Dear colleague,

The spin contrast of your $^{88}\mathrm{Sr}^+$ ion under a spin-dependent force measures an overlap of coherent states. I derive that overlap first, then its scaling with temperature, time, force and detuning.

\section*{Scales}

Take one motional mode to be harmonic, with mass $m$ and angular frequency $\omega$, and free of heating and dephasing. The constants $m$, $\omega$ and $\hbar$ form no dimensionless product. They fix a length, a momentum and the annihilation operator:
\begin{equation}
x_0=\sqrt{\frac{\hbar}{2m\omega}},\qquad p_0=\frac{\hbar}{2x_0},\qquad a=\frac{x}{2x_0}+\frac{ip}{2p_0}.
\end{equation}
With number states $|n\rangle$ and the displacement $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$, a coherent state is
\begin{equation}
|\alpha\rangle=D(\alpha)|0\rangle=e^{-|\alpha|^2/2}\sum_{n=0}^\infty\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle .
\end{equation}
Its mean position and momentum are $\bar x=2x_0\,\mathrm{Re}\,\alpha$ and $\bar p=2p_0\,\mathrm{Im}\,\alpha$. With $d^2\alpha=d(\mathrm{Re}\,\alpha)\,d(\mathrm{Im}\,\alpha)$, the measure $d^2\alpha/\pi=d\bar x\,d\bar p/(2\pi\hbar)$ counts Planck cells.

\section*{Overlap and overcompleteness}

Summing the series $\sum_n(\beta^*\alpha)^n/n!$ gives
\begin{equation}\label{overlap}
\langle\beta|\alpha\rangle=e^{-|\alpha|^2/2-|\beta|^2/2+\beta^*\alpha},\qquad
|\langle\beta|\alpha\rangle|^2=e^{-|\alpha-\beta|^2}.
\end{equation}
The squared overlap starts as $1-|\alpha-\beta|^2$, crosses over to its Gaussian tail at $|\alpha-\beta|=1$, and has no zero.

Now integrate the projector over a disk of radius $R$. The angular integral removes the off-diagonal elements, and $u=|\alpha|^2$ leaves
\begin{equation}
M_R=\frac1\pi\int_{|\alpha|\le R}d^2\alpha\,|\alpha\rangle\langle\alpha|=\sum_n\lambda_n|n\rangle\langle n|,\qquad
\lambda_n=\int_0^{R^2}\frac{u^ne^{-u}}{n!}\,du .
\end{equation}
At fixed $n$, expanding $e^{-u}$ for small $R$ and integrating by parts for large $R$ give
\begin{equation}
\begin{aligned}
\lambda_n&=\frac{R^{2n+2}}{(n+1)!}\left[1-\frac{n+1}{n+2}R^2+O(R^4)\right],\\
1-\lambda_n&=\frac{R^{2n}e^{-R^2}}{n!}\left[1+\frac{n}{R^2}+O(R^{-4})\right].
\end{aligned}
\end{equation}
The integrand of $\lambda_n$ is a probability density with mean and variance $n+1$. Level $n$ therefore enters the disk near $R^2=n+1$, over a range of order $\sqrt{n+1}$ in $R^2$. Summing under the integral gives $\mathrm{Tr}\,M_R=R^2$, one state per Planck cell.

Each $\lambda_n$ rises from 0 to 1, so $M_R|\psi\rangle\to|\psi\rangle$ for any normalizable state as $R\to\infty$. Hence
\begin{equation}\label{identity}
\frac1\pi\int d^2\alpha\,|\alpha\rangle\langle\alpha|=1,\qquad
\mathrm{Tr}\,A=\frac1\pi\int d^2\alpha\,\langle\alpha|A|\alpha\rangle .
\end{equation}
The second formula, for trace-class $A$, follows by inserting the first into $\sum_n\langle n|A|n\rangle$. Inserting it into $\langle\beta|\psi\rangle$ shows that the overlap is a reproducing kernel:
\begin{equation}
\langle\beta|\psi\rangle=\frac1\pi\int d^2\alpha\,\langle\beta|\alpha\rangle\langle\alpha|\psi\rangle .
\end{equation}
Expansions in coherent states are not unique, since for any constant $c$
\begin{equation}
|\psi\rangle=\frac1\pi\int d^2\alpha\left[\langle\alpha|\psi\rangle+c\,\alpha\,e^{-|\alpha|^2/2}\right]|\alpha\rangle .
\end{equation}
Indeed, the $n$th component of the added vector contains $\alpha^{n+1}$, whose angular integral vanishes.

\section*{Spin-dependent displacement}

Treat two internal levels as a spin with $\sigma_z=\pm1$, and apply the potential $F\sigma_zx\sin[(\omega-\delta)t]$ from $t=0$, with force amplitude $F>0$ and detuning $\delta$. Work in the interaction picture of the free spin and oscillator. With $g=Fx_0/(2\hbar)$, I assume $g,|\delta|\ll\omega$ and drop the terms rotating at $2\omega-\delta$, which leaves
\begin{equation}
H=i\hbar g\,\sigma_z\left(a^\dagger e^{i\delta t}-a\,e^{-i\delta t}\right).
\end{equation}
Because $\sigma_z^2=1$, the commutator of $H$ at two times is a number. The propagator is therefore $D(\sigma_z\alpha)$ times a phase common to both spin states, with
\begin{equation}\label{amplitude}
\alpha=g\int_0^te^{i\delta t'}dt',\qquad |\alpha|=2g\left|\frac{\sin(\delta t/2)}{\delta}\right| .
\end{equation}
Prepare the spin with $\sigma_x=+1$ and the motion in $|0\rangle$. The state becomes $(|{\uparrow}\rangle|\alpha\rangle+|{\downarrow}\rangle|{-\alpha}\rangle)/\sqrt2$, and the contrast is
\begin{equation}
C=\langle\sigma_x\rangle=\langle-\alpha|\alpha\rangle=e^{-2|\alpha|^2}.
\end{equation}
If you then switch off the force, the two packets oscillate with a greatest separation $d=4x_0|\alpha|$.

Measuring $\sigma_x$ gives $\pm1$ with probabilities $(1\pm C)/2$ and leaves a motional state proportional to $|\alpha\rangle\pm|{-\alpha}\rangle$. For small $|\alpha|$ the outcome $-1$ has probability $|\alpha|^2-|\alpha|^4+\dots$, and its state is proportional to $|1\rangle+\alpha^2|3\rangle/\sqrt6+\dots$. For large $|\alpha|$ both probabilities approach $1/2$, with corrections $\pm e^{-2|\alpha|^2}/2$. The crossover, defined by $C=1/e$, lies at $|\alpha|=1/\sqrt2$.

\section*{Temperature}

Replace the initial ground state by the thermal state $\rho=(1-q)\,q^{a^\dagger a}$, where $q=e^{-\theta}$ and $\theta=\hbar\omega/(k_BT)$. The contrast becomes the real part of $\mathrm{Tr}[\rho D(\gamma)]$ with $\gamma=2\alpha$. Use $D(\gamma)|\beta\rangle=e^{(\gamma\beta^*-\gamma^*\beta)/2}|\beta+\gamma\rangle$ and sum the series behind \eqref{overlap} with an extra factor $q^n$. The trace formula in \eqref{identity} then gives a Gaussian integral with a real value:
\begin{equation}
C=\frac{1-q}{\pi}\int d^2\beta\;e^{-(1-q)|\beta|^2+q\gamma\beta^*-\gamma^*\beta-|\gamma|^2/2}
=\exp\left[-\frac{|\gamma|^2}{2}\,\frac{1+q}{1-q}\right].
\end{equation}
In terms of the separation,
\begin{equation}\label{length}
C=e^{-d^2/(2\ell^2)},\qquad \ell=2x_0\sqrt{\tanh(\theta/2)} .
\end{equation}
Expanding the hyperbolic tangent gives the cold and hot forms of this coherence length:
\begin{equation}\label{limits}
\begin{aligned}
\ell&=2x_0\left[1-e^{-\theta}+O(e^{-2\theta})\right], &&\theta\gg1,\\
\ell&=\frac{\hbar}{\sqrt{mk_BT}}\left[1-\frac{\theta^2}{24}+O(\theta^4)\right], &&\theta\ll1 .
\end{aligned}
\end{equation}
The leading terms cross at $T_\times=\hbar\omega/(2k_B)$. On the hot side the leading term is independent of the trap frequency.

\section*{Time, force and detuning}

The seven quantities $m$, $\omega$, $\hbar$, $F$, $\delta$, $t$ and $k_BT$ involve three base dimensions and so form four dimensionless groups. By \eqref{amplitude} and \eqref{length}, the contrast depends on two combinations of them, $t/\tau$ and $\delta\tau$:
\begin{equation}
C=\exp\left[-\frac{4\sin^2(\delta t/2)}{(\delta\tau)^2}\right],\qquad \tau=\frac{\sqrt2\,m\omega\ell}{F}.
\end{equation}
The time $\tau$ tends to $2\sqrt{\hbar m\omega}/F$ for a cold ion and to $\sqrt2\,\hbar\omega\sqrt{m/(k_BT)}/F$ for a hot one. For $|\delta|t\ll1$,
\begin{equation}
-\ln C=\frac{t^2}{\tau^2}\left[1-\frac{(\delta t)^2}{12}+\dots\right].
\end{equation}
At $t=\pi/|\delta|$ the contrast reaches its minimum, $C_{\min}=\exp[-4/(\delta\tau)^2]$. At $t=2\pi/|\delta|$ the displacement vanishes and $C$ returns to 1, whatever the temperature.

The condition $C_{\min}=1/e$ defines the crossover detuning $\delta_\times=2/\tau$ or, at fixed detuning, the crossover force $F_\times=|\delta|m\omega\ell/\sqrt2$. For $|\delta|\ll\delta_\times$, the strong-force regime, the contrast first falls to $1/e$ at
\begin{equation}
t_e=\frac{2}{|\delta|}\arcsin\frac{|\delta|\tau}{2}=\tau\left[1+\frac{(\delta\tau)^2}{24}+\dots\right].
\end{equation}
For $|\delta|\gg\delta_\times$, the weak-force regime, it has a shallow modulation of depth
\begin{equation}
1-C_{\min}=\frac{4}{(\delta\tau)^2}\left[1-\frac{2}{(\delta\tau)^2}+\dots\right].
\end{equation}

\section*{Numbers for your ion}

Take $m=88$ amu, and assume the model parameters $\omega/2\pi=1$ MHz, $F=2 \times 10^{-21}$ N and $\delta/2\pi=10$ kHz. Then $x_0=7.58$ nm and $T_\times=0.0240$ mK. The ratios assumed small are $g/\omega=0.0114$ and $\delta/\omega=0.010$. The displacement peaks at $|\alpha|=2.29$, or $d=69.3$ nm, and vanishes again after $100~\mu$s. For four initial temperatures the model gives:

\begin{center}
\begin{tabular}{ccccc}
$T$ (mK) & $\ell$ (nm) & $\tau$ ($\mu$s) & $\delta_\times/2\pi$ (kHz) & $-\ln C_{\min}$\\
\hline
0 & 15.2 & 9.84 & 32.3 & 10.5 \\
0.01 & 15.0 & 9.76 & 32.6 & 10.6 \\
0.0240 & 13.2 & 8.59 & 37.1 & 13.7 \\
0.2 & 5.24 & 3.40 & 93.6 & 87.6
\end{tabular}
\end{center}

The two-term forms in \eqref{limits} give $15.0$ nm for the second row (cold) and $5.24$ nm for the last (hot). All four rows lie on the strong-force side, $\delta<\delta_\times$. At $T=0$ the contrast reaches $1/e$ after $t_e=10.0~\mu$s, and lowering the force to $F_\times=6.18 \times 10^{-22}$ N brings you to the crossover.

The force $F$ is varied in the plot, which shows the depth $1-C_{\min}$ at $T=0$ and $T=0.2$ mK, with $\omega/2\pi=1$ MHz and $\delta/2\pi=10$ kHz held fixed. The depth follows the weak-force limit $4/(\delta\tau)^2=(F/F_\times)^2$, drawn for $T=0$, and bends over near $F_\times$ to saturate at 1. Warming the ion shifts the curve along the logarithmic axis without changing its shape, and moves the crossover from $6.18 \times 10^{-22}$ N to $2.14 \times 10^{-22}$ N.

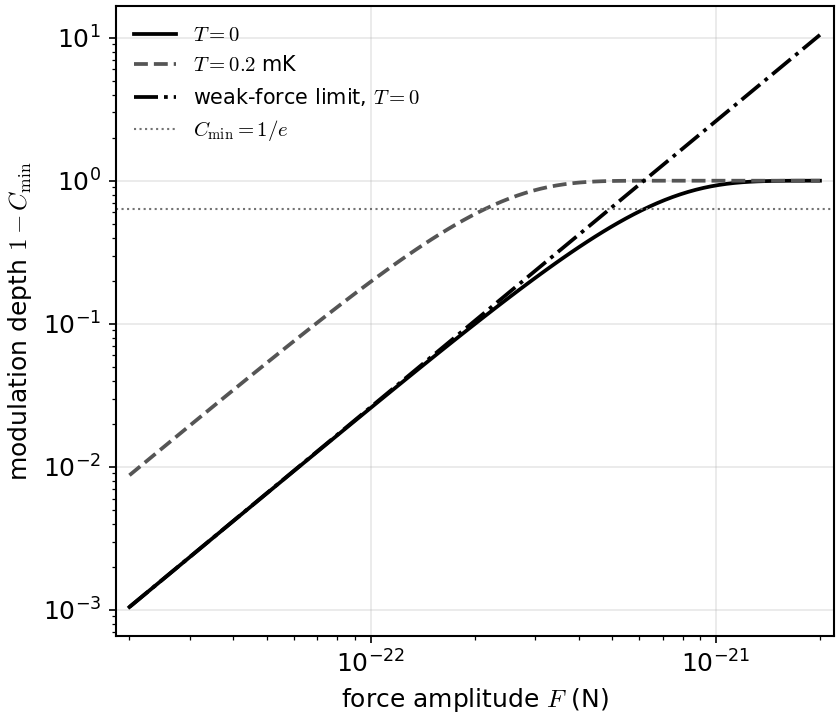

Finally, consider how much of the plane the integral in \eqref{identity} must cover to hold either branch at $T=0$. For $R>|\alpha|$ the disk contains a smaller one of radius $R-|\alpha|$ centred on $\alpha$, so \eqref{overlap} gives
\begin{equation}
\langle\alpha|M_R|\alpha\rangle=\frac1\pi\int_{|\beta|\le R}d^2\beta\,e^{-|\beta-\alpha|^2}\ge1-e^{-(R-|\alpha|)^2}.
\end{equation}
The radius $R=|\alpha|+\sqrt{\ln(1/\epsilon)}$ thus misses a weight of at most $\epsilon$. For $\epsilon=0.01$ at the peak displacement, it suffices to take $R=4.43$, a disk of $19.7$ Planck cells.

Best regards